\section*{Keldysh rotation and the triangular quadratic action}

\subsection*{Model, conventions and claim}

A bosonic mode $a$ is coupled to bosonic bath modes $b_k$ with real constants $g_k$:
\begin{equation}
H/\hbar=\omega_0a^\dagger a+\sum_k\omega_kb_k^\dagger b_k+\sum_kg_k\,(a^\dagger b_k+b_k^\dagger a).
\label{eq:H}
\end{equation}
The mode is called free when all $g_k$ vanish. At $t=0$ the density matrix is a product over modes. Each factor is geometric: the number state $|m\rangle$ has probability $(1-r)r^m$, with $0\le r<1$ and mean occupation $n=r/(1-r)$. The distribution function is $F=2n+1$, written $F_0$ for the mode and $F_k$ for the bath. A thermal factor of frequency $\omega>0$ has $r=e^{-\hbar\omega/k_BT}$ and $F=\coth(\hbar\omega/2k_BT)$.

In $\rho(t)=U\rho(0)U^\dagger$, with $U=e^{-iHt/\hbar}$, the factor $U$ is the forward branch ($+$) and $U^\dagger$ the backward branch ($-$). A trace at a time later than all insertions closes the path. The field $\phi^+(t)$ stands for multiplying $\rho(t)$ by $a$ from the left, and $\phi^-(t)$ for multiplying it from the right; $\bar\phi^\pm$ do the same with $a^\dagger$. The Keldysh rotation is
\begin{equation}
\phi^{cl}=\frac{\phi^++\phi^-}{\sqrt2},\qquad
\phi^{q}=\frac{\phi^+-\phi^-}{\sqrt2},
\label{eq:rot}
\end{equation}
and likewise for $\bar\phi$. In either basis the propagator is $G^{\alpha\beta}(t,t')=-i\langle\phi^\alpha(t)\bar\phi^\beta(t')\rangle$.

Products of kernels are time convolutions. The adjoint of a kernel conjugates it and exchanges its times. A delta function at the initial time has its full weight inside $t\ge0$. The value of the step function $\theta$ at zero is left open, since it drops out of time integrals. For kernels that depend on $\tau=t-t'$, the Fourier transform is $G(\omega)=\int d\tau\,e^{i\omega\tau}G(\tau)$.

\paragraph{Claim.} In the order $(cl,q)$,
\begin{equation}
G=\begin{pmatrix}G^K&G^R\\G^A&0\end{pmatrix},\qquad
P\equiv G^{-1}=\begin{pmatrix}0&P^A\\P^R&P^K\end{pmatrix},
\label{eq:tri}
\end{equation}
\begin{equation}
P^{R}=(G^{R})^{-1},\qquad P^{A}=(G^{A})^{-1},\qquad P^K=-P^RG^KP^A.
\label{eq:blocks}
\end{equation}
The path weight is $e^{iS}$, with the action in units of $\hbar$ given by
\begin{equation}
S=\int dt\,dt'\sum_{\alpha,\beta}\bar\phi^\alpha(t)P^{\alpha\beta}(t,t')\phi^\beta(t').
\end{equation}
For the free mode on the whole time axis $P^K(\omega)=2i0\,F_0$. With a bath that damps the mode, the stationary value is $P^K=-\Sigma^K$, where $\Sigma$ is the bath self-energy. Route 1 constructs $S$ and obtains $G$ from it. Route 2 computes $G$ from operators and obtains $P$ from it.

\subsection*{Route 1: time-sliced path integral in phase space}

\paragraph{Step 1. The rotated fields as Fourier partners.} Start with the free mode. For complex $q$ and $\phi$, with $d^2q=d\,\mathrm{Re}\,q\;d\,\mathrm{Im}\,q$, define the characteristic function $\chi$ and the Wigner function $W$:
\begin{equation}
\begin{aligned}
\Delta(q)&=e^{\sqrt2(\bar qa-qa^\dagger)},\qquad \chi(q)=\mathrm{Tr}[\rho\,\Delta(q)],\\
W(\phi)&=\int\frac{d^2q}{\pi^2}\,e^{\bar\phi q-\bar q\phi}\chi(q),\qquad
\chi(q)=\int d^2\phi\,e^{\bar q\phi-\bar\phi q}\,W(\phi).
\end{aligned}
\label{eq:W}
\end{equation}
Then $\mathrm{Tr}\rho=\chi(0)=\int d^2\phi\,W$. Since $[a,a^\dagger]=1$, the Baker--Campbell--Hausdorff formula gives
\begin{equation}
\Delta=e^{-|q|^2}e^{-\sqrt2qa^\dagger}e^{\sqrt2\bar qa}
=e^{|q|^2}e^{\sqrt2\bar qa}e^{-\sqrt2qa^\dagger}.
\end{equation}
Differentiate both forms:
\begin{equation}
\begin{aligned}
\sqrt2\,\Delta a&=(\partial_{\bar q}+q)\Delta,&
\sqrt2\,a\Delta&=(\partial_{\bar q}-q)\Delta,\\
\sqrt2\,\Delta a^\dagger&=(-\partial_q+\bar q)\Delta,&
\sqrt2\,a^\dagger\Delta&=(-\partial_q-\bar q)\Delta.
\end{aligned}
\end{equation}
By cyclicity of the trace, $a\rho$ has the characteristic function $\mathrm{Tr}[\rho\,\Delta a]$, and similarly for the other three products. Integration by parts in the integral for $W$ turns $\partial_{\bar q}$ into $\phi$ and $-\partial_q$ into $\bar\phi$. Each insertion therefore becomes a factor in that integrand:
\begin{equation}
a\rho\to\frac{\phi+q}{\sqrt2},\quad
\rho a\to\frac{\phi-q}{\sqrt2},\quad
a^\dagger\rho\to\frac{\bar\phi+\bar q}{\sqrt2},\quad
\rho a^\dagger\to\frac{\bar\phi-\bar q}{\sqrt2}.
\end{equation}
Comparison with \eqref{eq:rot} identifies $\phi=\phi^{cl}$ and $q=\phi^q$.

\paragraph{Step 2. The initial state.} The normal-ordered form gives $\langle m|\Delta|m\rangle=e^{-|q|^2}L_m(2|q|^2)$, with $L_m$ the Laguerre polynomial. Its generating function is $\sum_mr^mL_m(x)=(1-r)^{-1}e^{-xr/(1-r)}$, so
\begin{equation}
\chi(q)\big|_{t=0}=e^{-|q|^2}e^{-2n_0|q|^2}=e^{-F_0|q|^2}.
\label{eq:chi0}
\end{equation}

\paragraph{Step 3. Slicing.} Take times $t_j=(j-1)\epsilon$ for $j=1,\dots,N$, and put $u=e^{-i\omega_0\epsilon}$. One step of evolution multiplies $a$ by $u$ inside $\Delta$, so $\chi_j(q)=\chi_{j-1}(\bar uq)$. With \eqref{eq:W},
\begin{equation}
W_j(\phi_j)=\int\frac{d^2q_j\,d^2\phi_{j-1}}{\pi^2}\,
e^{-\bar q_j(\phi_j-u\phi_{j-1})+(\bar\phi_j-\bar u\bar\phi_{j-1})q_j}\,W_{j-1}(\phi_{j-1}).
\end{equation}
Iterate down to $W_1$, insert \eqref{eq:chi0}, and take the trace by integrating over $\phi_N$. Define the $N\times N$ matrices $D_{jl}=\delta_{jl}-u\,\delta_{j,l+1}$ and $E_{jl}=\delta_{j1}\delta_{l1}$. The result is
\begin{equation}
\mathrm{Tr}\rho=\int\prod_{j=1}^N\frac{d^2\phi_j\,d^2q_j}{\pi^2}\,e^{iS},\qquad
iS=-\bar qD\phi+\bar\phi D^\dagger q-F_0\,\bar qEq.
\end{equation}
No term couples $\bar\phi$ to $\phi$. The action thus has the triangular form \eqref{eq:tri} at every $N$, with
\begin{equation}
P^R=iD,\qquad P^A=-iD^\dagger,\qquad P^K=iF_0E.
\label{eq:lattice}
\end{equation}

\paragraph{Step 4. The Gaussian integral.} The Hermitian part of $-iP$ is positive semidefinite. Adding a positive multiple of the unit matrix makes the integral converge; this multiple is then sent to zero. The complex Gaussian formulas give $\mathrm{Tr}\rho=1/\det(-iP)$ and $\langle\phi^\alpha\bar\phi^\beta\rangle=i(P^{-1})^{\alpha\beta}$, that is, $G=P^{-1}$. The matrix $D$ is lower triangular with unit diagonal, so $\det(-iP)=|\det D|^2=1$ and the trace is preserved. Multiplication by $P$ verifies
\begin{equation}
G=\begin{pmatrix}-(P^R)^{-1}P^K(P^A)^{-1}&(P^R)^{-1}\\(P^A)^{-1}&0\end{pmatrix},
\label{eq:inv}
\end{equation}
which is \eqref{eq:tri} with \eqref{eq:blocks}. The entries of $D^{-1}$ are $u^{j-l}$ for $j\ge l$ and zero otherwise. Hence $G^R_{jl}=-iu^{j-l}$ for $j\ge l$, $G^A=(G^R)^\dagger$, and $G^K_{jl}=-iF_0u^{j-l}$ for all $j,l$.

\paragraph{Step 5. Continuous time.} Let $\epsilon\to0$ at fixed final time, with $P(t_j,t_l)=P_{jl}/\epsilon^2$ and $G(t_j,t_l)=G_{jl}$. Then $D/\epsilon\to\partial_t+i\omega_0$, acting on functions that vanish before $t=0$, and
\begin{equation}
\begin{aligned}
P^R&=(i\partial_t-\omega_0)\delta(t-t'),& P^K&=iF_0\,\delta(t)\delta(t'),\\
G^R&=-i\theta(\tau)e^{-i\omega_0\tau},& G^K&=-iF_0\,e^{-i\omega_0\tau}.
\end{aligned}
\label{eq:free}
\end{equation}
The initial distribution enters the action as a boundary term.

\paragraph{Step 6. The regulator.} The propagators in \eqref{eq:free} are invariant under time translation. To reproduce them with a translation-invariant action on the whole axis, add $i\eta$ with $\eta>0$ to $i\partial_t-\omega_0$, which makes the bounded inverse retarded, and try $P^K=ic\,\delta(t-t')$. Equation \eqref{eq:inv} gives
\begin{equation}
G^K=-ic\,e^{-i\omega_0\tau}\int_{-\infty}^{\min(t,t')}ds\,e^{-\eta(t+t'-2s)}
=-\frac{ic}{2\eta}\,e^{-i\omega_0\tau-\eta|\tau|}.
\end{equation}
The choice $c=2\eta F_0$ recovers \eqref{eq:free} as $\eta\to0^+$. This is the meaning of $P^K=2i0\,F_0$: invert first, then take the limit.

\paragraph{Step 7. The bath.} For several modes, $u$ becomes the matrix $e^{-ih\epsilon}$, where $h$ has the diagonal entries $\omega_0,\omega_k$ and the off-diagonal entries $h_{0k}=h_{k0}=g_k$. The initial $\chi$ is a product of factors \eqref{eq:chi0}. Steps 1 to 5 then give a free action for each mode, plus the coupling
\begin{equation}
S_{\rm int}=-\sum_kg_k\int dt\,(\bar\Phi X\Psi_k+\bar\Psi_kX\Phi),\qquad
X=\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\end{equation}
Here $\Phi$ and $\Psi_k$ are the $(cl,q)$ doublets of $a$ and $b_k$. Complete the square in each $\Psi_k$ and integrate. The determinant is one, as in Step 4, and $P$ changes to $P-\Sigma$ with
\begin{equation}
\Sigma=\sum_kg_k^2\,XG_kX=\begin{pmatrix}0&\Sigma^A\\\Sigma^R&\Sigma^K\end{pmatrix}.
\end{equation}
Each $G_k$ is the free propagator \eqref{eq:free} with $\omega_k$ and $F_k$. Therefore $\Sigma^A=(\Sigma^R)^\dagger$ and
\begin{equation}
\Sigma^R=-i\theta(\tau)\sum_kg_k^2e^{-i\omega_k\tau},\qquad
\Sigma^K=-i\sum_kg_k^2F_ke^{-i\omega_k\tau}.
\label{eq:sigma}
\end{equation}
The zero block survives, and the others are
\begin{equation}
P^R=(i\partial_t-\omega_0)\delta(t-t')-\Sigma^R,\qquad
P^K=iF_0\,\delta(t)\delta(t')-\Sigma^K.
\label{eq:full}
\end{equation}

\subsection*{Route 2: Heisenberg equations and block inversion}

\paragraph{Step 1. Four orderings.} With Heisenberg operators and averages in $\rho(0)$, define
\begin{equation}
G^>=-i\langle a(t)a^\dagger(t')\rangle,\qquad G^<=-i\langle a^\dagger(t')a(t)\rangle.
\end{equation}
Insertions on the left of $\rho$ build up in time order, those on the right in reverse time order. Cyclicity of the trace gives $G^{+-}=G^<$, $G^{-+}=G^>$ and
\begin{equation}
G^{++}=\theta(\tau)G^>+\theta(-\tau)G^<,\qquad
G^{--}=\theta(\tau)G^<+\theta(-\tau)G^>.
\end{equation}
Since $\theta(\tau)+\theta(-\tau)=1$ for $\tau\ne0$,
\begin{equation}
G^{++}+G^{--}=G^{+-}+G^{-+}.
\label{eq:sum}
\end{equation}

\paragraph{Step 2. Rotation.} The map \eqref{eq:rot} acts on the matrix of branch propagators as
\begin{equation}
G=\frac12\begin{pmatrix}1&1\\1&-1\end{pmatrix}
\begin{pmatrix}G^{++}&G^{+-}\\G^{-+}&G^{--}\end{pmatrix}
\begin{pmatrix}1&1\\1&-1\end{pmatrix}.
\end{equation}
The $(q,q)$ entry is half the difference of the two sides of \eqref{eq:sum}, hence zero. The other entries are
\begin{equation}
\begin{aligned}
G^K&=G^>+G^<=-i\langle\{a(t),a^\dagger(t')\}\rangle,\\
G^R&=\theta(\tau)(G^>-G^<)=-i\theta(\tau)\langle[a(t),a^\dagger(t')]\rangle,\\
G^A&=-\theta(-\tau)(G^>-G^<)=(G^R)^\dagger.
\end{aligned}
\label{eq:ops}
\end{equation}

\paragraph{Step 3. Inversion.} Suppose $G^R$ is invertible; Step 4 constructs its inverse. For an unknown matrix with blocks $P_{11},\dots,P_{22}$, the condition $GP=1$ reads
\begin{equation}
\begin{aligned}
G^AP_{11}&=0,& G^AP_{12}&=1,\\
G^KP_{11}+G^RP_{21}&=1,& G^KP_{12}+G^RP_{22}&=0.
\end{aligned}
\end{equation}
Solve in this order: $P_{11}=0$, $P_{12}=(G^A)^{-1}$, $P_{21}=(G^R)^{-1}$ and $P_{22}=-P_{21}G^KP_{12}$. These are \eqref{eq:tri} and \eqref{eq:blocks}. No two kernels were commuted.

\paragraph{Step 4. The retarded block.} The Heisenberg equations of \eqref{eq:H} are
\begin{equation}
i\dot a=\omega_0a+\sum_kg_kb_k,\qquad i\dot b_k=\omega_kb_k+g_ka.
\end{equation}
The second has the solution
\begin{equation}
b_k(t)=e^{-i\omega_kt}b_k(0)-ig_k\int_0^tds\,e^{-i\omega_k(t-s)}a(s).
\end{equation}
Insert it in the first. Extend $a(t)$ by zero to $t<0$, so that its jump at $t=0$ becomes a source:
\begin{equation}
La=\zeta,\qquad
\zeta(t)=i\delta(t)\,a(0)+\sum_kg_ke^{-i\omega_kt}b_k(0),
\label{eq:langevin}
\end{equation}
\begin{equation}
L(t,t')=(i\partial_t-\omega_0)\delta(t-t')+i\theta(\tau)\sum_kg_k^2e^{-i\omega_k\tau}.
\end{equation}
This linear Volterra equation has a unique retarded solution $a=K\zeta$, where $K=L^{-1}$ is a function of the time difference. The operator $a(t)$ is thus linear in $a(0)$ and the $b_k(0)$, and the coefficient of $a(0)$ is $iK(t,0)$.

The commutator in \eqref{eq:ops} is then a number, unchanged by unitary evolution. For $\tau>0$, shift both times by $-t'$:
\begin{equation}
[a(t),a^\dagger(t')]=[a(\tau),a^\dagger(0)]=iK(\tau,0).
\end{equation}
Hence $G^R=K$ and $P^R=L$, independent of the initial state.

\paragraph{Step 5. The Keldysh block.} Insert $a=G^R\zeta$ in the anticommutator of \eqref{eq:ops}. This gives $G^K=-iG^R\langle\{\zeta,\zeta^\dagger\}\rangle G^A$, so by Step 3
\begin{equation}
P^K(t,t')=i\langle\{\zeta(t),\zeta^\dagger(t')\}\rangle.
\end{equation}
The Keldysh block is $i$ times the symmetrized correlator of the source. At $t=0$ the second moments are
\begin{equation}
\langle\{a,a^\dagger\}\rangle=F_0,\qquad
\langle\{b_k,b_{k'}^\dagger\}\rangle=F_k\delta_{kk'},\qquad
\langle ab_k^\dagger\rangle=0.
\label{eq:moments}
\end{equation}
With the source \eqref{eq:langevin} they give
\begin{equation}
P^K=iF_0\,\delta(t)\delta(t')+i\sum_kg_k^2F_ke^{-i\omega_k\tau}.
\end{equation}
This result and $P^R=L$ coincide with \eqref{eq:sigma} and \eqref{eq:full}.

\paragraph{Step 6. The regulator.} For the free mode, $a(t)=e^{-i\omega_0t}a(0)$ solves the Heisenberg equation on the whole axis. Multiply the correlators \eqref{eq:ops} by $e^{-\eta|\tau|}$ and transform:
\begin{equation}
G^{R,A}(\omega)=\frac1{\omega-\omega_0\pm i\eta},\qquad
G^K(\omega)=\frac{-2i\eta F_0}{(\omega-\omega_0)^2+\eta^2}.
\end{equation}
The product $P^RP^A$ cancels the denominator of $G^K$, leaving
\begin{equation}
P^K(\omega)=2i\eta F_0.
\end{equation}
This tends to zero with $\eta$, while $i\int G^K\,d\omega/2\pi=F_0$ for every $\eta>0$. The free $P^K$ is therefore a regulator that carries the initial distribution.

\subsection*{Consequence: the bath replaces the regulator}

Take a continuous bath with $J(\omega)=2\pi\sum_kg_k^2\,\delta(\omega-\omega_k)$ and $F_k=F_b(\omega_k)$. The transforms of \eqref{eq:sigma} obey
\begin{equation}
\Sigma^R-\Sigma^A=-iJ(\omega),\qquad \Sigma^K=-iJ(\omega)F_b(\omega).
\end{equation}
By \eqref{eq:blocks} and \eqref{eq:full},
\begin{equation}
G^K(t,t')=-iF_0\,G^R(t,0)\,G^A(0,t')+(G^R\Sigma^KG^A)(t,t').
\label{eq:GK}
\end{equation}
Assume that $JF_b$ is bounded and that $G^R(t,0)$ is absolutely integrable and tends to zero. At late times the first term then vanishes, and the convolutions extend over the whole axis. Using $G^R-G^A=G^R(\Sigma^R-\Sigma^A)G^A$,
\begin{equation}
P^K=-\Sigma^K=iJF_b,\qquad G^K=F_b\,(G^R-G^A).
\label{eq:stat}
\end{equation}
The initial $F_0$ has dropped out. For a thermal bath the second relation is the fluctuation--dissipation theorem.

\paragraph{A damped surface plasmon.} Model the surface plasmon of a nanoparticle of contact metal as the mode $a$. Assume an energy $\hbar\omega_0=3$~eV, a width $\hbar\gamma=0.1$~eV and an initial occupation $n_0=1$, so that $F_0=3$. Assume a flat bath, $J=\gamma$, whose band edges go to infinity symmetrically about $\omega_0$. Give every bath mode the thermal occupation belonging to $\omega_0$ at $T=300$~K. The numbers below belong to this model.

The principal-value part of $\Sigma^R$ vanishes by symmetry, so $\Sigma^R=-i\gamma/2$ and the stationary action has the kernel
\begin{equation}
P(\omega)=\begin{pmatrix}0&\omega-\omega_0-i\gamma/2\\\omega-\omega_0+i\gamma/2&i\gamma F_b\end{pmatrix}.
\end{equation}
The line $-\mathrm{Im}\,G^R$ is a Lorentzian of full width $\gamma$ at half maximum. Here $\hbar\omega_0/k_BT=116$, so $F_b=1$ and $\hbar P^K/i=0.100$~eV. Since $F_b\ge1$, this block stays finite even for an empty bath.

In time, $G^R=-i\theta(\tau)e^{-i\omega_0\tau-\gamma\tau/2}$ and $\Sigma^K=-i\gamma F_b\,\delta(\tau)$. At equal times \eqref{eq:GK} becomes
\begin{equation}
F(t)\equiv iG^K(t,t)=F_0e^{-\gamma t}+F_b\,(1-e^{-\gamma t}).
\end{equation}
The memory time is $1/\gamma=6.58$~fs. The boundary term and the bath contribute equally at $t_*=\gamma^{-1}\ln(1+F_0/F_b)=9.12$~fs. At $t=30$~fs, $F=1.02$, and the boundary term supplies a fraction 0.0308 of it.

The plot below shows $F(t)$ and its two terms for $\hbar\gamma=0.1$~eV, $F_0=3$ and $F_b=1$. The boundary term decays while the bath term builds up at the same rate, and the two cross at $t_*$. Their sum relaxes from $F_0$ to $F_b$, so the bath alone sets the late-time distribution.

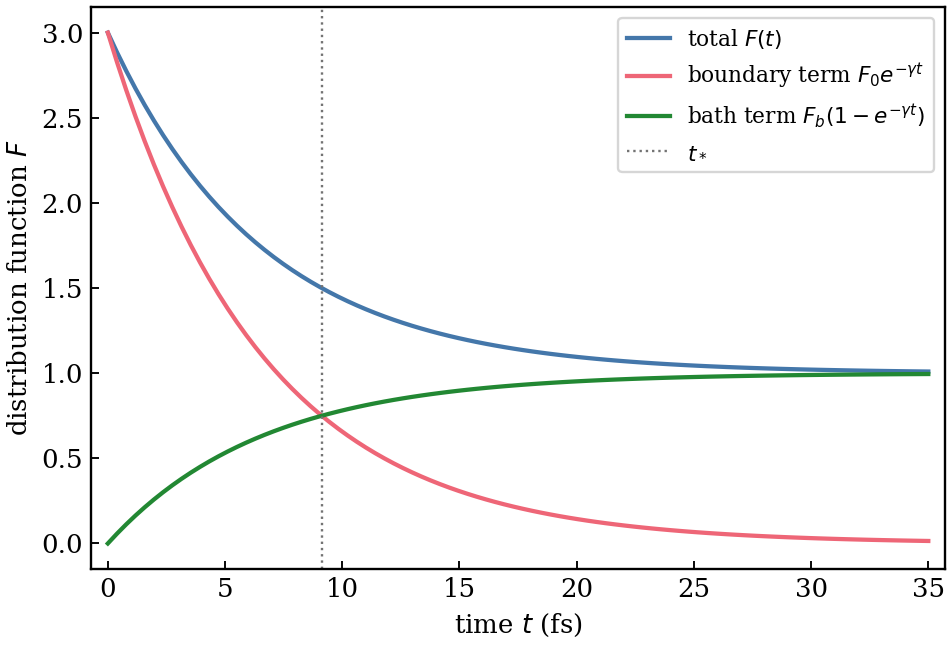

Keeping both the regulator and the bath gives $P^R=\omega-\omega_0+i(\eta+\gamma/2)$ and $P^K=i(2\eta F_0+\gamma F_b)$. Then
\begin{equation}
i\int\frac{d\omega}{2\pi}\,G^K=\frac{2\eta F_0+\gamma F_b}{2\eta+\gamma}.
\end{equation}
Sending $\eta\to0$ first yields $F_b$; sending $\gamma\to0$ first yields $F_0$. For $F_0\ne F_b$ the two limits do not commute.

\subsection*{What each route assumes}

\paragraph{Both routes.} The mode and the bath evolve unitarily together, the operators obey Bose commutation rules, and the path is closed by a trace. The explicit blocks \eqref{eq:full} use the quadratic, number-conserving Hamiltonian \eqref{eq:H}. Neither route expands in $g_k$ or requires the $F_k$ to be thermal. The form $2i0\,F_0$ requires $\eta\to0^+$ after inversion. The replacement \eqref{eq:stat} was derived for a continuous bath with bounded $JF_b$, a decaying and integrable $G^R$, and late times.

\paragraph{Route 1.} The initial state is a product of the Gaussian factors \eqref{eq:chi0}, which makes the boundary term quadratic. The oscillatory integrals are defined by a convergence factor, insertions lie on distinct slices, and the continuum limit is taken at fixed final time. The zero in $P$ is read off from the sliced action, and the zero in $G$ follows from it. The route delivers the whole weight $e^{iS}$, so higher correlators follow by Wick's theorem.

\paragraph{Route 2.} The zero in $G$ comes from the ordering identity \eqref{eq:sum}, which uses neither the form of $H$ nor that of the state. The zero in $P$ follows when $G^R$ is invertible. The explicit blocks need linear equations of motion and the second moments \eqref{eq:moments}, but no Gaussian state. The route delivers the inverse propagator; reading it as the complete action takes the Gaussian premise in addition. For example, the number state $|1\rangle$ has $F_0=3$ and the same $P$ as the geometric state with $n_0=1$. Its characteristic function, however, obeys
\begin{equation}
\ln\chi=-|q|^2+\ln(1-2|q|^2)=-3|q|^2-2|q|^4-\dots
\end{equation}
for $|q|^2<1/2$, so its action contains boundary terms of fourth and higher order in $\phi^q$ that $P$ does not describe.